Current of a 5 nm double-gate body in volume inversion

Problem

I consider an n-channel transistor whose undoped body, of thickness t_si = 5 nm, lies between two identical gates tied together. Each gate has an oxide of thickness t_ox = 1 nm, a width W = 100 nm and a length L = 200 nm. The temperature is T = 300 K. The source is grounded, the gates are at V_G = 0.45 V and the drain is at V_D = 0.05 V.

The materials form a model system with assumed parameters: a relative permittivity of 12 for the body and of 4 for the oxide, an intrinsic density n_i = 1.0 × 10¹⁰ cm⁻³, and an electron mobility μ = 200 cm²/(V s). I also assume that the gate work function equals that of the intrinsic body. All numerical results belong to this model.

(a) Express the drain current through the total electron sheet charge Q and the midplane electron density n₀ at the two ends of the channel, with no integral over the body left.

(b) Evaluate the current.

(c) Call the body volume-inverted when the electron density at its faces is at most 1.1 times n₀. Check that this holds, and find the gate voltage up to which it holds.

(d) Reduce the formula to the volume-inversion limit, find the error of the reduced form, and find the share of the current carried by diffusion.

Premises and conventions

I measure x across the body from the midplane and y along the channel from the source. The elementary charge is q, the thermal voltage is φt = kT/q, and ε is the absolute permittivity of the body. The capacitance per area Cox = ε_ox/t_ox is that of one gate. The charge Q = q∫n dx is a positive magnitude and covers the whole body, so each gate carries Q/2.

I treat the electrons as a classical Boltzmann gas without confinement subbands, moving by drift and diffusion with constant mobility. I leave out holes, fixed charge, interface traps, gate leakage, edge effects and series resistance. I adopt the gradual-channel approximation: ∂²ψ/∂y² is dropped from Poisson's equation for the potential ψ, and the electron quasi-Fermi potential V is constant across the body, running from 0 at the source to V_D at the drain. These premises set the range of validity of what follows. I choose the zero of ψ so that

n = n_i exp[(ψ − V)/φt].

Solution

(a) I start with one cross-section and write a prime for ∂/∂x. Poisson's equation is

ε ψ″ = q n,   (1)

with ψ′ = 0 at the midplane by symmetry. Boltzmann statistics give q n ψ′ = kT n′, so I can multiply (1) by ψ′ and integrate outward from the midplane:

kT n − (ε/2) ψ′² = kT n₀.   (2)

The gas pressure kT n minus the field stress is thus constant across the body. Its value is the midplane pressure kT n₀.

Substitution shows that (1) and the symmetry condition are met by

ψ = ψ₀ − 2φt ln cos(2βx/t_si),   n = n₀/cos²(2βx/t_si),   (3)

where ψ₀ is the midplane potential and 0 < β < π/2, provided that β² = q t_si n₀/Q₀ with Q₀ = 8εφt/t_si. Integrating n over the thickness, and calling the density at either face n₁, I have

q t_si n₀ = Q₀ β²,   Q = Q₀ β tan β,   n₁ = n₀/cos²β.   (4)

By Gauss's law each oxide drops the voltage Q/(2Cox). The potential at a face is V + φt ln(n₁/n_i), so

V_G − V = Q/(2Cox) + φt ln(n₁/n_i).   (5)

With (4) this becomes an equation for β:

(V_G − V − V₀)/(2φt) = ln β − ln cos β + 2rβ tan β,   (6)

where r = ε/(Cox t_si) and V₀ = φt ln[Q₀/(q t_si n_i)]. The right side rises monotonically from −∞ to +∞ over the allowed interval. Each V therefore has one root β, and β falls from source to drain.

I count the current I as positive when it enters the drain. Drift and diffusion together give I = μWQ dV/dy. Since I is the same at every y, integration along the channel yields

I = μ (W/L) ∫ Q dV, from V = 0 to V_D.   (7)

I now want Q dV as a total differential. Differentiating (5) at fixed V_G and multiplying by Q gives

−Q dV = d[Q²/(4Cox)] + φt Q d(ln n₁).

From (4), d(ln n₁) = 2(1/β + tan β) dβ, and hence

Q d(ln n₁) = 2Q₀ (tan β + β tan²β) dβ,

2 dQ = 2Q₀ (tan β + β tan²β + β) dβ.

The second line exceeds the first by 2Q₀β dβ, which is d(q t_si n₀). Therefore Q d(ln n₁) = 2 dQ − q t_si dn₀, and −Q dV = dG with

G = Q²/(4Cox) + (2kT/q) Q − t_si kT n₀.   (8)

Inserting this in (7), I obtain

I = μ (W/L) (G_S − G_D),   (9)

where S and D mark the source and drain ends. No integral over the body remains: the density profile enters through Q and the midplane pressure. Each term of G is an energy per area, and cm²/(V s) times J/cm² is J/(V s), which is an ampere.

(b) The scales of the problem are

φt = 25.85 mV,
Cox = 3542 nF/cm²,
Q₀ = 439.5 nC/cm²,
r = 0.600,
V₀ = 0.5202 V.

The left side of (6) equals −1.358 at the source and −2.325 at the drain. I solve for β at each end and apply (4) and (8).

Source end:
β = 0.2340
Q = 24.51 nC/cm²
n₀ = 3.00 × 10¹⁷ cm⁻³
kT n₀ = 1.24 kPa
Q²/(4Cox) = 42.4 pJ/cm²
(2kT/q)Q = 1267.0 pJ/cm²
t_si kT n₀ = 621.9 pJ/cm²
G_S = 687.5 pJ/cm²

Drain end:
β = 0.09624
Q = 4.083 nC/cm²
n₀ = 5.08 × 10¹⁶ cm⁻³
kT n₀ = 0.210 kPa
Q²/(4Cox) = 1.2 pJ/cm²
(2kT/q)Q = 211.1 pJ/cm²
t_si kT n₀ = 105.2 pJ/cm²
G_D = 107.1 pJ/cm²

Equation (9) then gives

I = 200 cm²/(V s) × 0.50 × 580.4 pJ/cm² = 58.04 nA.

(c) By (4) the ratio n₁/n₀ is 1/cos²β. It is largest at the source, where it equals 1.057, and it falls to 1.009 at the drain. The whole channel is therefore volume-inverted.

The ratio reaches 1.1 at β = 0.306. Putting this value into (6) with V = 0, I find that the criterion holds up to V_G = 0.468 V.

(d) For small β I set z = Q/Q₀ = β tan β = β² + β⁴/3 + 2β⁶/15 + … and invert the series:

β² = z − z²/3 + 4z³/45 + …

The pressure term is t_si kT n₀ = φt Q₀ β². Its leading part, φt Q, cancels half of the term 2φt Q in (8), which leaves

G = φt Q + (Q²/4) [1/Cox + t_si/(6ε)] − (4/45) φt Q₀ z³ + …   (10)

For a uniform density, q t_si n₀ = Q, equation (8) reduces to

G ≈ φt Q + Q²/(4Cox).   (11)

With the end charges from (b), this form gives 56.92 nA, which is 1.9 % below the result of (9). Keeping the whole quadratic term of (10) amounts to replacing Cox in (11) by its series combination with 6ε/t_si, namely 2772 nF/cm². The current is then 58.06 nA, which is 0.030 % too high. Omitting the pressure term from (8) would instead multiply the current by 1.89, so I have to keep it in this limit.

To separate drift from diffusion I integrate (2) across the body:

∫ (ε/2) ψ′² dx = φt Q − t_si kT n₀.

This is the field energy per area in the body. The two oxides together store 2 × (Q/2)²/(2Cox) = Q²/(4Cox). Comparing with (8), I find

G = φt Q + U,

where U is the total energy per area of the transverse field.

The Boltzmann relation gives n dV/dy = n ∂ψ/∂y − φt ∂n/∂y, and the last term is the diffusion part. Integrated over the cross-section and averaged over the channel length, it contributes μ(W/L)φt(Q_S − Q_D) = 52.8 nA. The remainder, μ(W/L)(U_S − U_D) = 5.25 nA, is the length-averaged drift current. At this bias diffusion thus carries 91.0 % of the current of 58.0 nA.

The drain current from (9) is plotted against the gate voltage at V_D = 0.05 V, together with its diffusion and drift parts and the uniform-density form (11). Up to the limit of volume inversion at V_G = 0.468 V, the current rises almost exponentially, is carried mostly by diffusion and is followed closely by (11). Beyond that limit the rise slows, drift overtakes diffusion, and (11) falls somewhat further below the full result.

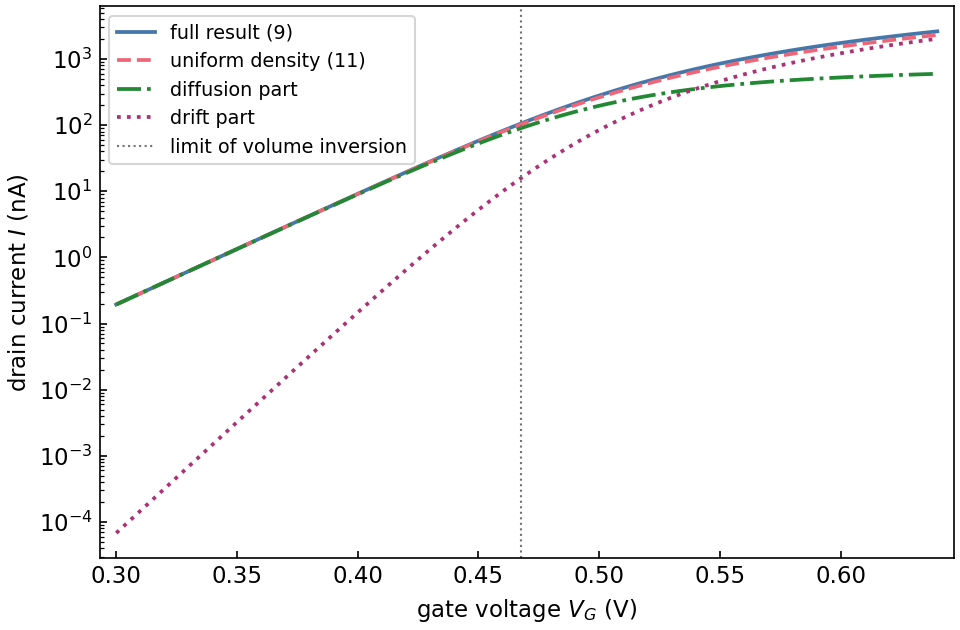

